Dear colleague,

At large reverse bias V, the potential ψ in your junction is fixed by the doping charge and two bounds, 0 ≤ ψ ≤ V. Here is how that limit arises, and where it gives way.

Premises. A planar, abrupt junction has ionised acceptors N_A on −d < x < 0 and donors N_D on 0 < x < L. Carriers obey Boltzmann statistics, in steady state without generation or recombination. Each carrier type passes only its own contact, so both currents vanish and the quasi-Fermi potentials are constant: V for electrons, 0 for holes. With V_T = k_BT/q,

n = n_i exp[(ψ − V)/V_T],  p = n_i exp(−ψ/V_T).

At each contact the majority density equals the doping.

Scaling. Put u = ψ/V, s = x/L and
δ = V_T/V, Λ = εV/(qN_D L²), r = N_D/N_A, ν = n_i/N_D, D = d/L.
Poisson's equation is the stationarity condition of the convex functional

J = ∫ [Λu′²/2 − cu + δν(e^((u−1)/δ) + e^(−u/δ))] ds,

with c = 1 for s > 0 and c = −1/r for s < 0.

Let δ → 0 with the other groups fixed. The exponentials cost nothing for 0 ≤ u ≤ 1 and diverge outside; the contact values tend to 0 and 1. So u minimises ∫(Λu′²/2 − cu)ds between the bounds: an obstacle problem. Where neither bound is met, Λu″ = −c, which is depletion. Where u stays on a bound, carriers neutralise the doping.

Moving the n-side edge outward by da changes the energy by −Λu′²da/2, with u′ taken at the edge. The edge therefore advances until u′ = 0; further on, u would exceed 1. The p side behaves likewise. Integrating the charge twice gives depths x_n = L√(2Λ/(1+r)) and x_p = r x_n, hence

W = √[2εV(1/N_A + 1/N_D)/q].

Small and large Λ. For Λ → 0, W/L vanishes as √Λ. Take r < D. The n layer is fully depleted at Λ₁ = (1+r)/2. Beyond that,
x_p/L = √(1 + r + 2Λr) − 1,
until the p layer is depleted too, at Λ₂ = (D² + 2D − r)/(2r). The two crossovers merge at D = r; for large D, Λ₂ ≈ (D²/2r)(1 + 2/D). Above Λ₂ the junction slope is
u′(0) = [1 + (1 + D²/r)/(2Λ)]/(1 + D),
so u becomes linear as Λ → ∞, with a 1/Λ correction.

Small and large δ. Let both layers keep neutral ends. Multiply Poisson's equation by ψ′ and integrate from each end to the junction, dropping the minority densities at those ends (ν²e^(−V/V_T) and r²ν²e^(−V/V_T) relative to the doping). Equating the two results for the junction field E₀ fixes ψ(0). Define 1/M = 1/N_A + 1/N_D and W_E = εE₀/(qM), the width of carrier-free doping that carries this field. Then

W_E² = (2εV_T/qM) G(η),  η = V/V_T + β − 2,  β = ln(N_A N_D/n_i²),
G = η + ((1+r)/r) e^(−1−rη/(1+r)) + (1+r) e^(−1−η/(1+r)).

For δ → 0 at fixed r,
W_E = W[1 + δ(β − 2)/2 + …].
For V ≪ V_T, with η₀ = β − 2,
W_E = W_E(0)[1 + G′(η₀)V/(2V_T G(η₀)) + …].
The two leading forms meet at V = V_T G(η₀).

Small and large ν. Only β contains ν. Small ν widens W_E logarithmically, so the obstacle limit needs δ ln ν → 0. The δ correction changes sign at ν = 1/(e√r) and is negative above it.

Small and large r. In the obstacle limit, W = √(2εV/qN_D)(1 + r/2 + …) for small r. At fixed η, however, r → 0 gives
G = 1/(er) + (1 − 1/e)η + 1/e + e^(−1−η) + …
Holes spilling from the p layer now set E₀. The first two terms are equal at r = 1/[(e − 1)η]. Large r follows by exchanging N_A with N_D and holes with electrons.

Your detector. Take N_D = 10¹² cm⁻³, V = 50 V, T = 300 K and ε/ε₀ = 11.7 (compiled value, Ioffe Institute). I assume N_A = 10¹⁴ cm⁻³, n_i = 10¹⁰ cm⁻³, L = 300 µm and d = 10 µm; the results are this model's.

δ = 5.17 × 10⁻⁴, Λ = 0.359
W = 256 µm, of which 253 µm lies in the n layer
W_E/W − 1 = 0.30 %
low-bias crossover: 1.16 V
n layer depleted: 70.3 V
both layers depleted: 402 V
hole-spill crossover at this bias: N_A = 3.34 × 10¹⁵ cm⁻³

The chosen bias thus lies between the low-bias crossover and full depletion of the n layer, and the chosen N_A lies below the spill crossover. There the obstacle width holds, with the small correction listed.

The reverse bias V is varied in the plot of W_E, W and W_E(0), with N_D = 10¹² cm⁻³, N_A = 10¹⁴ cm⁻³, n_i = 10¹⁰ cm⁻³, T = 300 K and ε/ε₀ = 11.7 held fixed. Well below the crossover at 1.16 V, W_E stays close to its zero-bias value, while the obstacle width falls far below it. Well above the crossover, W_E approaches the obstacle width.

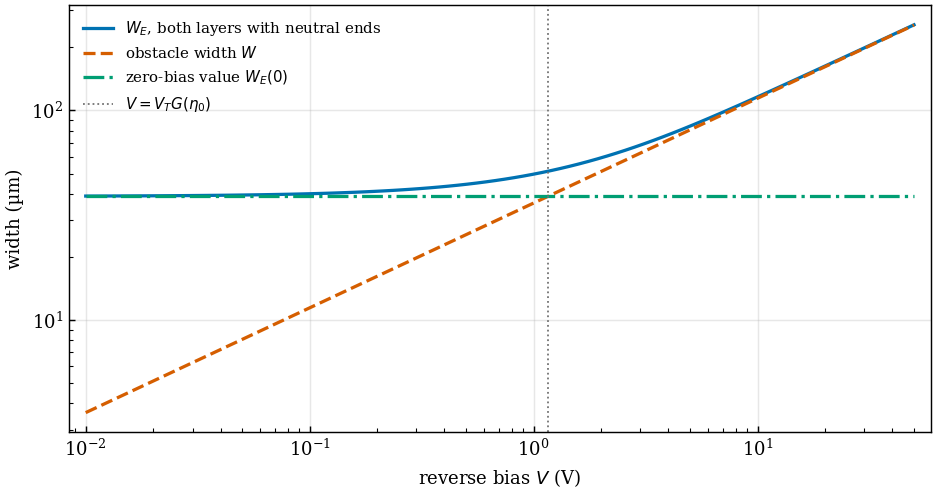

